# Spin composition of a Slater determinant from a rotation integral

A Slater determinant with different spatial orbitals for the two spin directions has a definite spin component along $z$, but it can contain several values of the total spin. The weight of each value follows from one function, the overlap of the determinant with a copy of itself whose spins have been rotated.

## 1. Premises and conventions

1. The system has $N$ electrons. Spin is measured in units of $\hbar$. The total spin $\hat{\mathbf S}$ is the sum of the one-electron spins, each equal to half the vector of Pauli matrices in the basis $\alpha,\beta$. It leaves spatial functions unchanged, and $\hat S^2$ has the eigenvalues $S(S+1)$.
2. The state $\Phi$ is a normalised determinant of $N_\alpha$ spin orbitals $a_i\alpha$ and $N_\beta$ spin orbitals $b_j\beta$, with one quantisation axis $z$ for all electrons.
3. The spatial orbitals $a_i$ are orthonormal among themselves, and so are the $b_j$. They may be complex. The overlaps between the two sets, $O_{ij}=\langle a_i|b_j\rangle$, form an $N_\alpha\times N_\beta$ matrix $O$.
4. The axis is oriented so that $N_\alpha\ge N_\beta$. Then $\hat S_z\Phi=M\Phi$ with $M=(N_\alpha-N_\beta)/2\ge0$.
5. A spin rotation through the angle $\theta$ about $y$ is $e^{-i\theta\hat S_y}$, with $0\le\theta\le\pi$. Its matrix elements in a standard multiplet with Condon–Shortley phases are the Wigner functions $d^S_{M'M}(\theta)=\langle SM'|e^{-i\theta\hat S_y}|SM\rangle$.

We abbreviate

$$c=\cos\frac\theta2,\qquad s=\sin\frac\theta2,\qquad t=s^2 .$$

As $\theta$ runs from $0$ to $\pi$, $t$ runs from $0$ to $1$, with $c=\sqrt{1-t}$ and $\sin\theta\,d\theta=2\,dt$.

Since $\hat S^2$ is Hermitian, $\Phi$ splits into mutually orthogonal eigencomponents $\Phi_S$. Since $\hat S^2$ commutes with $\hat S_z$, each component has the same $M$ as $\Phi$. A multiplet containing $M$ has $S-M$ equal to a non-negative integer, and $N$ electrons have $S\le N/2$. Hence

$$\Phi=\sum_{S=M}^{N/2}\Phi_S,\qquad w_S=\langle\Phi_S|\Phi_S\rangle,\qquad \sum_S w_S=1. \tag{1}$$

The weight $w_S$ is the probability of finding total spin $S$ in the state $\Phi$. The list of weights is the spin composition that we want.

## 2. Rotating the state

Define the rotation kernel

$$K(\theta)=\langle\Phi|e^{-i\theta\hat S_y}|\Phi\rangle .$$

> **Predict.** Insert the expansion (1) on both sides of the rotation operator. Do terms with two different spins survive? Does a term with equal spins depend on the spatial form of $\Phi_S$?

Take a non-zero component $\Phi_S$. Repeated application of the ladder operators $\hat S_\pm$ generates from it a multiplet of $2S+1$ states. Within this multiplet $\hat S_y=(\hat S_+-\hat S_-)/2i$ has the standard matrix elements, which are fixed by the commutation relations and contain no information about the orbitals. The rotation therefore turns $\Phi_S$ into a combination of the members of its own multiplet, and the coefficient of $\Phi_S$ itself is $d^S_{MM}(\theta)$. With $\hat\Pi_M$ the projector onto the eigenspace $\hat S_z=M$,

$$\hat\Pi_M\,e^{-i\theta\hat S_y}\,\Phi_S=d^S_{MM}(\theta)\,\Phi_S. \tag{2}$$

Sum over $S$ and take the scalar product with $\Phi$. The projector drops out because $\hat\Pi_M\Phi=\Phi$, and $\langle\Phi|\Phi_S\rangle=w_S$ by orthogonality. The answer to both questions is no:

$$K(\theta)=\sum_S w_S\,d^S_{MM}(\theta). \tag{3}$$

The weights are the coefficients of the kernel in an expansion in diagonal Wigner functions. To extract them we need these functions and their orthogonality relation.

## 3. The diagonal Wigner function

For one electron, the square of the Pauli matrix $\sigma_y$ is the unit matrix. The exponential series then gives $e^{-i\theta\sigma_y/2}=c-is\,\sigma_y$, which acts as

$$\alpha\to c\,\alpha+s\,\beta,\qquad \beta\to-s\,\alpha+c\,\beta. \tag{4}$$

Any realisation of a spin-$S$ multiplet has the same Wigner functions, so we may use the totally symmetric states of $2S$ spins $\tfrac12$. In a symmetric state the order of the factors is immaterial, and $|SM\rangle$ is represented, up to normalisation, by the monomial $\alpha^{S+M}\beta^{S-M}$ in commuting symbols. Write $n=S-M$. The rotation turns the monomial into

$$(c\,\alpha+s\,\beta)^{S+M}\,(-s\,\alpha+c\,\beta)^{n}.$$

> **Predict.** Which terms of this product reproduce the original monomial, and what sign does each carry?

If the first bracket supplies $j$ factors $\beta$, the second must supply $j$ factors $\alpha$. Each such exchange replaces $c^2$ by $-s^2$. The normalisation of the monomial cancels in a diagonal element, so

$$d^S_{MM}(\theta)=\sum_{j=0}^{n}(-1)^j\binom{S+M}{j}\binom{n}{j}\,c^{2S-2j}s^{2j}. \tag{5}$$

In the variable $t$ this reads $d^S_{MM}=(1-t)^M J_n(t)$, where

$$J_n(t)=\sum_{j=0}^{n}(-1)^j\binom{S+M}{j}\binom nj\,t^j(1-t)^{n-j}.$$

Each term contributes to $t^n$ with the sign $(-1)^n$. By Vandermonde's identity the products of binomial coefficients add up to $\binom{2S}{n}$. Thus $J_n$ is a polynomial of degree $n$ with leading coefficient $(-1)^n\binom{2S}{n}$.

The same sum can be written as a derivative:

$$(1-t)^M d^S_{MM}=\frac1{n!}\,\frac{d^n}{dt^n}\Big[t^n(1-t)^{S+M}\Big]. \tag{6}$$

To verify this, use Leibniz's rule with $j$ derivatives on the second factor and $n-j$ on the first. The first gives $n!\,t^j/j!$ and the second gives $(-1)^j j!\binom{S+M}{j}(1-t)^{S+M-j}$. Multiplying by $\binom nj/n!$ and summing over $j$ reproduces $(1-t)^{2M}J_n(t)$.

## 4. Moments and orthogonality

For an integer $k\ge0$ consider the moment

$$I^S_k=\int_0^1 t^k\,(1-t)^M\,d^S_{MM}\,dt .$$

> **Predict.** According to (6), the integrand is $t^k$ times an $n$-th derivative. For which $k$ does the integral vanish?

Integrate by parts $n$ times. The bracket in (6) has a zero of order $n$ at $t=0$ and one of order $S+M\ge n$ at $t=1$, so all boundary terms vanish. The $n$ derivatives now act on $t^k$ and give zero for $k<n$. For $k\ge n$ they give $n!\binom kn t^{k-n}$, and Euler's beta integral finishes the calculation:

$$I^S_k=(-1)^n\binom kn\int_0^1t^k(1-t)^{S+M}dt=(-1)^n\binom kn\frac{k!\,(S+M)!}{(k+S+M+1)!}. \tag{7}$$

Now multiply $d^S_{MM}$ by $d^{S'}_{MM}=(1-t)^MJ_{n'}(t)$, where $n'=S'-M$, and integrate over $t$. The product is symmetric in the two spins, so we may take $S'\le S$. If $S'<S$, every power in $J_{n'}$ lies below $n$, and the integral is zero. If $S'=S$, the leading power alone contributes, and with $n+S+M=2S$ we find

$$\int_0^1\big(d^S_{MM}\big)^2dt=\binom{2S}{n}\frac{n!\,(S+M)!}{(2S+1)!}=\frac1{2S+1}.$$

Returning to the angle supplies a factor 2:

$$\int_0^\pi \sin\theta\;d^S_{MM}(\theta)\,d^{S'}_{MM}(\theta)\,d\theta=\frac{2}{2S+1}\,\delta_{SS'}. \tag{8}$$

## 5. The projection integral

> **Predict.** By (2), a rotation followed by $\hat\Pi_M$ multiplies each component by its own Wigner function. Which weighted integral over the angle keeps one component and removes the others?

Multiply the rotated state by $\tfrac12(2S+1)\sin\theta\,d^S_{MM}(\theta)$ and integrate. By (8), the component of spin $S$ acquires the factor 1 and every other component the factor 0:

$$\Phi_S=\frac{2S+1}{2}\int_0^\pi \sin\theta\;d^S_{MM}(\theta)\;\hat\Pi_M\,e^{-i\theta\hat S_y}\,\Phi\;d\theta .$$

This is spin projection by a rotation integral. Its scalar product with $\Phi$ is the weight:

$$\boxed{\,w_S=\frac{2S+1}{2}\int_0^\pi\sin\theta\;d^S_{MM}(\theta)\,K(\theta)\,d\theta\,} \tag{9}$$

The determinantal form of $\Phi$ has not been used so far. Equation (9) holds for any normalised $N$-electron eigenstate of $\hat S_z$ with eigenvalue $M\ge0$.

## 6. The kernel of a determinant

> **Predict.** Is a rotated determinant still a single determinant? If so, what is its overlap with the original?

The spin operators of different electrons commute, so $e^{-i\theta\hat S_y}$ is the product of the same one-electron rotation for every electron. The rotated state is therefore the determinant of the spin orbitals rotated according to (4).

The overlap of two determinants built from spin orbitals $\varphi_i$ and $\varphi'_j$ is $\det\langle\varphi_i|\varphi'_j\rangle$. Indeed, expanding both gives a double sum over permutations whose terms depend on the relative permutation. Each relative permutation occurs $N!$ times, which cancels the two normalisation factors $1/\sqrt{N!}$ and leaves the Leibniz expansion of that determinant.

Four kinds of overlap occur, with the unrotated spin orbital on the left and the rotated one on the right:

| Unrotated | Rotated | Overlap |
|---|---|---|
| $a_i\alpha$ | $a_j(c\alpha+s\beta)$ | $c\,\delta_{ij}$ |
| $a_i\alpha$ | $b_j(-s\alpha+c\beta)$ | $-s\,O_{ij}$ |
| $b_i\beta$ | $a_j(c\alpha+s\beta)$ | $s\,O_{ji}^*$ |
| $b_i\beta$ | $b_j(-s\alpha+c\beta)$ | $c\,\delta_{ij}$ |

With the $\alpha$ spin orbitals listed first,

$$K(\theta)=\det\begin{pmatrix}c\,\mathbb 1_{N_\alpha}&-s\,O\\ s\,O^\dagger&c\,\mathbb 1_{N_\beta}\end{pmatrix}. \tag{10}$$

The orbitals thus enter the spin composition through the matrix $O$ and in no other way.

## 7. Corresponding orbitals

> **Predict.** The $a_i$ may be mixed among themselves by one unitary matrix and the $b_j$ by another. What happens to $\Phi$, and how simple can $O$ be made?

Set $a'_i=\sum_k a_kU_{ki}$ and $b'_j=\sum_l b_lV_{lj}$ with unitary $U$ and $V$. Both sets remain orthonormal. The state $\Phi$ is multiplied by $\det U\,\det V$, a phase that cancels in $K$. The overlap matrix becomes $U^\dagger OV$, and by the singular value decomposition $U$ and $V$ can be chosen so that

$$\langle a'_i|b'_j\rangle=d_i\,\delta_{ij},\qquad j=1,\dots,N_\beta ,$$

with real $d_i\ge0$. These are the **corresponding orbitals**. Their overlaps $d_i$, which carry a single index to distinguish them from the Wigner functions, are the square roots of the eigenvalues of $O^\dagger O$. The Cauchy–Schwarz inequality gives $d_i\le1$.

The orbitals now form $N_\beta$ pairs $(a'_i,b'_i)$. The remaining $2M$ orbitals $a'_i$ are orthogonal to every $b'_j$ and are called unpaired. A pair with $d_i=1$ has $a'_i=b'_i$ and is a doubly occupied orbital. A pair with $d_i<1$ is called **broken**.

> **Predict.** In this basis, what factor does one pair contribute to (10), and what factor does an unpaired orbital contribute?

Reorder the rows and the columns in the same way, so that the partners of each pair are adjacent. The two permutation signs cancel, and the matrix becomes block diagonal. Each unpaired orbital gives a $1\times1$ block equal to $c$. Each pair gives

$$\det\begin{pmatrix}c&-s\,d_i\\ s\,d_i&c\end{pmatrix}=c^2+d_i^2s^2 .$$

The kernel is the product of these factors:

$$\boxed{\,K(\theta)=\cos^{2M}\frac\theta2\;\prod_{i=1}^{N_\beta}\Big[\cos^2\frac\theta2+d_i^2\sin^2\frac\theta2\Big]\,} \tag{11}$$

A doubly occupied orbital contributes $c^2+s^2=1$, so it has no effect on the spin composition. Equations (9) and (11) hold for every determinant that satisfies the premises of Section 1. No Hamiltonian and no variational condition on the orbitals have been used.

## 8. Doing the integral

Let $m$ be the number of broken pairs, and define $u_i=1-d_i^2$ for each of them. The factor of a pair is then $1-u_it$, and

$$K=(1-t)^M\prod_{i=1}^m(1-u_it)=(1-t)^M\sum_{k=0}^m(-1)^ke_k\,t^k. \tag{12}$$

Here $e_k$ is the sum of all products of $k$ of the $u_i$ with distinct indices: $e_0=1$, $e_1=\sum_iu_i$, $e_2=\sum_{i<j}u_iu_j$, and so on.

> **Predict.** The polynomial in (12) has degree $m$. In view of (7), what is the highest spin in the determinant?

In the variable $t$, equation (9) reads $w_S=(2S+1)\int_0^1 d^S_{MM}K\,dt$. Inserting (12) makes each term a moment $I^S_k$, and (7) gives

$$w_S=(2S+1)\sum_{k=n}^{m}(-1)^{k-n}\binom kn\frac{k!\,(S+M)!}{(k+S+M+1)!}\,e_k,\qquad n=S-M. \tag{13}$$

For $n>m$ the sum is empty, so no spin above $M+m$ occurs. For $n=m$ a single term remains:

$$w_{M+m}=\frac{u_1u_2\cdots u_m}{\binom{2M+2m}{m}}>0 .$$

The lowest spin is present too. For $S=M$ we have $d^M_{MM}=(1-t)^M$, so the integrand is positive for $0<t<1$ and $w_M>0$. The determinant is therefore an eigenfunction of $\hat S^2$ precisely when it has no broken pair, and its spin is then $S=M$.

> **Predict.** The value $K(0)=1$ expresses the normalisation in (1). Which expectation value is contained in the curvature of $K$ at $\theta=0$?

Differentiating the definition of the kernel twice gives $K''(0)=-\langle\hat S_y^2\rangle$. A quarter turn about $z$ multiplies $\Phi$ by a phase and converts $\hat S_y^2$ into $\hat S_x^2$. These two operators therefore have equal expectation values, and $\langle\hat S^2\rangle=M^2-2K''(0)$.

To second order in $\theta$ we have $t=\theta^2/4$, so (12) becomes $K=1-(M+e_1)\,\theta^2/4$ to that order. Hence $K''(0)=-(M+e_1)/2$ and

$$\langle\hat S^2\rangle=M(M+1)+\sum_{i=1}^{N_\beta}\big(1-d_i^2\big). \tag{14}$$

By (1), this must equal $\sum_SS(S+1)\,w_S$, which provides a check on any set of weights.

## 9. One and two broken pairs with $M=0$

For $M=0$ put $x=\cos\theta=1-2t$. Equation (5) gives the Legendre polynomials

$$d^0_{00}=1,\qquad d^1_{00}=x,\qquad d^2_{00}=\tfrac12(3x^2-1),$$

and the factor of pair $i$ becomes

$$c^2+d_i^2s^2=p_i+q_ix,\qquad p_i=\frac{1+d_i^2}{2},\qquad q_i=\frac{1-d_i^2}{2}.$$

**One pair.** With a single overlap $d$, comparison of this factor with (3) gives the singlet and triplet weights at once:

$$w_0=\frac{1+d^2}{2},\qquad w_1=\frac{1-d^2}{2}. \tag{15}$$

The two-electron determinant confirms this without any rotation. With the factors in each product written in the order electron 1, electron 2,

$$\frac{ab\,\alpha\beta-ba\,\beta\alpha}{\sqrt2}=\frac{ab+ba}{2}\,\frac{\alpha\beta-\beta\alpha}{\sqrt2}+\frac{ab-ba}{2}\,\frac{\alpha\beta+\beta\alpha}{\sqrt2}.$$

The spin functions on the right are the normalised singlet and triplet. Their spatial partners have the squared norms $(2\pm2d^2)/4$, in agreement with (15).

**Two pairs.** Taken separately, pair $i$ is a singlet with probability $p_i$ and a triplet with probability $q_i$.

> **Predict.** Is the singlet weight of two broken pairs equal to $p_1p_2$, smaller, or larger?

Multiply the two factors:

$$K=p_1p_2+(p_1q_2+q_1p_2)\,x+q_1q_2\,x^2 .$$

Since $x^2=\tfrac13d^0_{00}+\tfrac23d^2_{00}$, comparison with (3) yields

$$\begin{aligned}w_0&=p_1p_2+\tfrac13q_1q_2=1-\tfrac12e_1+\tfrac13e_2,\\ w_1&=p_1q_2+q_1p_2=\tfrac12(e_1-e_2),\\ w_2&=\tfrac23q_1q_2=\tfrac16e_2 .\end{aligned} \tag{16}$$

The second forms follow from $q_i=u_i/2$ and $p_i=1-u_i/2$, and they agree with (13).

The singlet weight is larger than $p_1p_2$, because two triplets can couple to total spin zero. The fractions $\tfrac13$, $0$ and $\tfrac23$ in which $q_1q_2$ is shared among $S=0,1,2$ are the squared Clebsch–Gordan coefficients $\langle1\,0;1\,0|S\,0\rangle^2$. When both overlaps vanish, $e_1=2$ and $e_2=1$, and the weights are $\tfrac13$, $\tfrac12$ and $\tfrac16$.

> **Predict.** For two pairs with $M=0$, does $\langle\hat S^2\rangle$ determine the spin composition?

It does not: (14) fixes $e_1$, while the weights also depend on $e_2$. The choice $d_1=0$, $d_2=1$ and the choice $d_1^2=d_2^2=\tfrac12$ both give $\langle\hat S^2\rangle=1$. The first has the weights $\tfrac12,\tfrac12,0$, and the second has $\tfrac7{12},\tfrac38,\tfrac1{24}$.

## 10. Illustration: two broken pairs in a model of stretched H₂O

Take a ten-electron determinant with $N_\alpha=N_\beta=5$, so that $M=0$, as a model of H₂O with two equally stretched O–H bonds. Assume that three spatial orbitals are doubly occupied. Each of them belongs to both orthonormal sets, so it is orthogonal to all the other orbitals and contributes a factor 1 to the kernel.

Assign to each bond one $\alpha$ orbital and one $\beta$ orbital: $a_1,b_1$ to the first bond and $a_2,b_2$ to the second. Assume an overlap $f$ = 0.4 between the $\alpha$ and $\beta$ orbitals of the same bond, and an overlap $g$ = 0.1 between the $\alpha$ orbital of one bond and the $\beta$ orbital of the other. Both values are assumed parameters, so the results below belong to the model. The bond block of $O$ is

$$O_{\text{bonds}}=\begin{pmatrix}f&g\\ g&f\end{pmatrix}.$$

> **Predict.** Are the two overlaps to be used in (11) both equal to $f$? Which total spin has the largest weight?

The bond orbitals are not corresponding orbitals, because $g\ne0$. The combinations $(a_1\pm a_2)/\sqrt2$ and $(b_1\pm b_2)/\sqrt2$ diagonalise the block, with diagonal elements $f\pm g$. Both elements are positive, so they are the singular values:

| Pair | $d_i$ | $u_i$ | $p_i$ | $q_i$ |
|---|---|---|---|---|
| 1, symmetric | 0.50 | 0.75 | 0.625 | 0.375 |
| 2, antisymmetric | 0.30 | 0.91 | 0.545 | 0.455 |

With $m=2$ broken pairs, the spins present are $S=0,1,2$. The symmetric sums are $e_1$ = 1.66 and $e_2$ = 0.6825, and (16) gives:

| Component | $S$ | $w_S$ | $S(S+1)\,w_S$ |
|---|---|---|---|
| singlet | 0 | 0.39750 | 0 |
| triplet | 1 | 0.48875 | 0.9775 |
| quintet | 2 | 0.11375 | 0.6825 |
| sum | | 1.00000 | 1.6600 |

The weights add up to 1, as (1) requires, and the last column adds up to $\langle\hat S^2\rangle=e_1$, as (14) requires. The triplet has the largest weight, although the model has equal numbers of $\alpha$ and $\beta$ electrons.

Equation (16), with $d_i=|f\pm g|$, gives the three weights plotted against $f$ at fixed $g$ = 0.1. At small $f$ they lie close to $\tfrac13$, $\tfrac12$ and $\tfrac16$; as $f$ grows the singlet overtakes the triplet, and the quintet vanishes at $f=1-g$ = 0.90, where the symmetric pair becomes a doubly occupied orbital. The gap between $w_0$ and the curve $p_1p_2$ is the contribution of two triplet pairs coupled to zero.

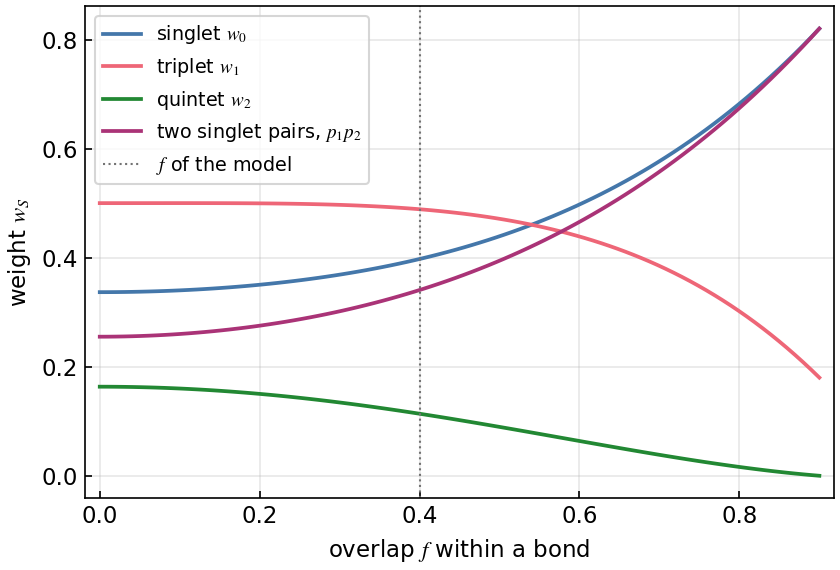

The singlet weight consists of $p_1p_2$ = 0.3406 from two singlet pairs and $q_1q_2/3$ = 0.0569 from two triplet pairs coupled to zero. The second contribution makes up 14.3 % of the singlet weight. The normalised singlet state of the model is $\Phi_0/\sqrt{w_0}$, where $\Phi_0$ is the rotation integral of Section 5 for $S=0$ and the normalisation factor is $1/\sqrt{w_0}$ = 1.586.